# Exchange and hybridisation from two gaps and a Hall reading

**Model.** Cr-doped (Bi,Sb)$_2$Te$_3$ film on a square lattice, $\mathbf k$ in inverse lattice constants, blocks $s=\pm1$:

$$h_s=\mathbf d_s\cdot\boldsymbol\sigma,\quad \mathbf d_s=\big(A\sin k_x,\; sA\sin k_y,\; \mu_s+2b(2-\cos k_x-\cos k_y)\big),\quad \mu_s=m_0+sM .$$

$m_0$: hybridisation of the two surfaces. $M$: exchange energy. Assumed: $A=$ 50 meV, $b=$ 30 meV. The lower band of each block is filled; temperature is zero.

**Data** (made for this exercise, independent standard errors):

| quantity | value | error |
|---|---|---|
| inner gap at $\Gamma$, $G_1$ (meV) | 22 | 1 |
| outer gap at $\Gamma$, $G_2$ (meV) | 78 | 2 |
| $y=\lvert\sigma_{xy}\rvert h/e^2$ | 0.98 | 0.03 |

**Find** $|M|$ and $|m_0|$, their errors, and whether the filled bands have exponentially localised Wannier functions.

## Chern number

Convention: $\mathcal A_j=i\langle u|\partial_j u\rangle$, $\Omega=\partial_x\mathcal A_y-\partial_y\mathcal A_x$, $C=\frac1{2\pi}\int_{BZ}\mathrm{Tr}\,\Omega\,d^2k$.

For the lower band of block $s$, with $\hat n=\mathbf d_s/|\mathbf d_s|$,

$$\Omega_s=\tfrac12\hat n\cdot(\partial_x\hat n\times\partial_y\hat n)=\frac{sA^2\left[(\mu_s+4b)\cos k_x\cos k_y-2b(\cos k_x+\cos k_y)\right]}{2|\mathbf d_s|^3}.$$

So $C_s$ is the degree of the map $\hat n$ from the zone to the sphere. Count the points mapped to the south pole:

- They need $\sin k_x=\sin k_y=0$ and $d_z<0$. There $d_z=\mu_s$ at $\Gamma$, and $\mu_s+4b$ (twice) and $\mu_s+8b$ elsewhere.
- The levels at $\Gamma$ are $\pm\mu_+,\pm\mu_-$, so $|m_0|+|M|=G_2/2=$ 39.0 meV, below $4b=$ 120 meV. Only $\Gamma$ can contribute.
- At $\Gamma$ the orientation is $s\,\mathrm{sgn}\,\mu_s$. Hence $C_s=-s$ if $\mu_s<0$, and $C_s=0$ if $\mu_s>0$.

Summing blocks: $|C|=1$ for $|M|>|m_0|$, and $C=0$ for $|M|<|m_0|$.

## Inversion

The gaps are $2|m_0+M|$ and $2|m_0-M|$ in some order, so

$$\max(|m_0|,|M|)=\frac{G_2+G_1}4,\qquad \min(|m_0|,|M|)=\frac{G_2-G_1}4 .$$

Gaps alone do not say which is which. The Hall reading does: $|\sigma_{xy}|=|C|e^2/h$, and $y$ lies within one error of 1 and more than ten errors from 0. So $|C|=1$ and

$$|M|=\frac{G_2+G_1}4,\qquad |m_0|=\frac{G_2-G_1}4 .$$

The signs of $M$ and $m_0$ stay undetermined, since $G_1$, $G_2$ and $|C|$ depend on magnitudes.

## Errors

With $|C|$ fixed, the map is linear:

$$u_M^2=u_{m_0}^2=\frac{u_1^2+u_2^2}{16},\qquad \mathrm{cov}(|M|,|m_0|)=\frac{u_2^2-u_1^2}{16}.$$

- $|M|=$ 25.0 ± 0.6 meV
- $|m_0|=$ 14.0 ± 0.6 meV
- correlation coefficient 0.60

The margin to the transition is $|M|-|m_0|=G_1/2=$ 11.0 ± 0.5 meV; $u_2$ cancels through the covariance.

The gap at $\Gamma$, inner and outer, is plotted against $|M|$ with $|m_0|$ held at 14.0 meV. The inner gap closes at $|M|=|m_0|$, where $|C|$ changes from 0 to 1, and has reopened to 22 meV at the inferred $|M|$. The outer gap grows linearly throughout.

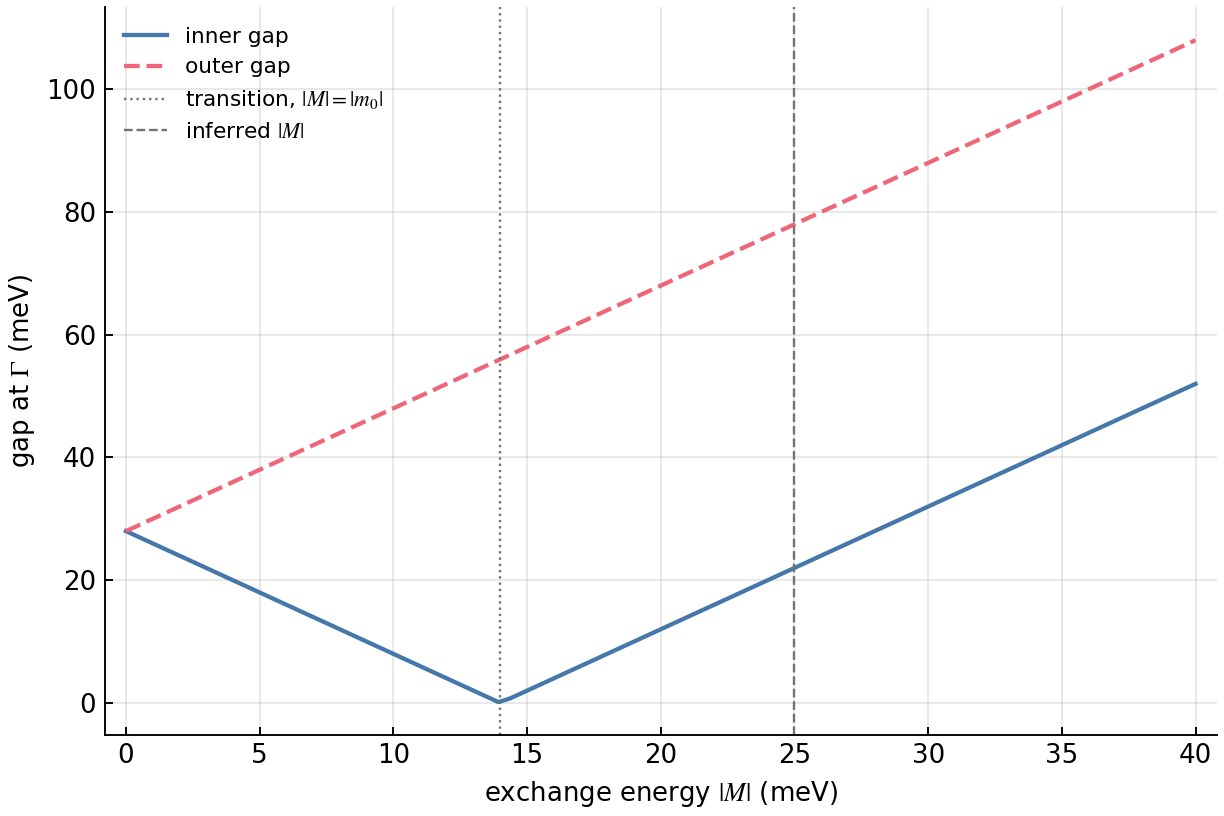

## Wannier functions

**Obstruction.** Exponentially localised Wannier functions give a smooth periodic frame. Then $\mathrm{Tr}\,\mathcal A$ is smooth and periodic, and its curl integrates to zero over the zone: $C=0$. Here $|C|=1$, so the filled pair has no such Wannier functions.

**Existence.** For an isolated set of bands with analytic projector $P$ in $d\le3$, vanishing first Chern numbers suffice (Panati; Brouder et al.).

**Time reversal.** If $P(-\mathbf k)=TP(\mathbf k)T^{-1}$ with $T$ antiunitary, then $\mathrm{Tr}\,\Omega=i\,\mathrm{Tr}\,P[\partial_xP,\partial_yP]$ is odd in $\mathbf k$, so $C=0$. In the model $T=i\tau_y\sigma_zK$ ($\tau$ acts on blocks, $K$ conjugates) sends $M\to-M$. At $M=0$ and the inferred $|m_0|$ the model has this symmetry, and its bands are gapped because $0<|m_0|<4b$: exponentially localised Wannier functions then exist for the filled pair.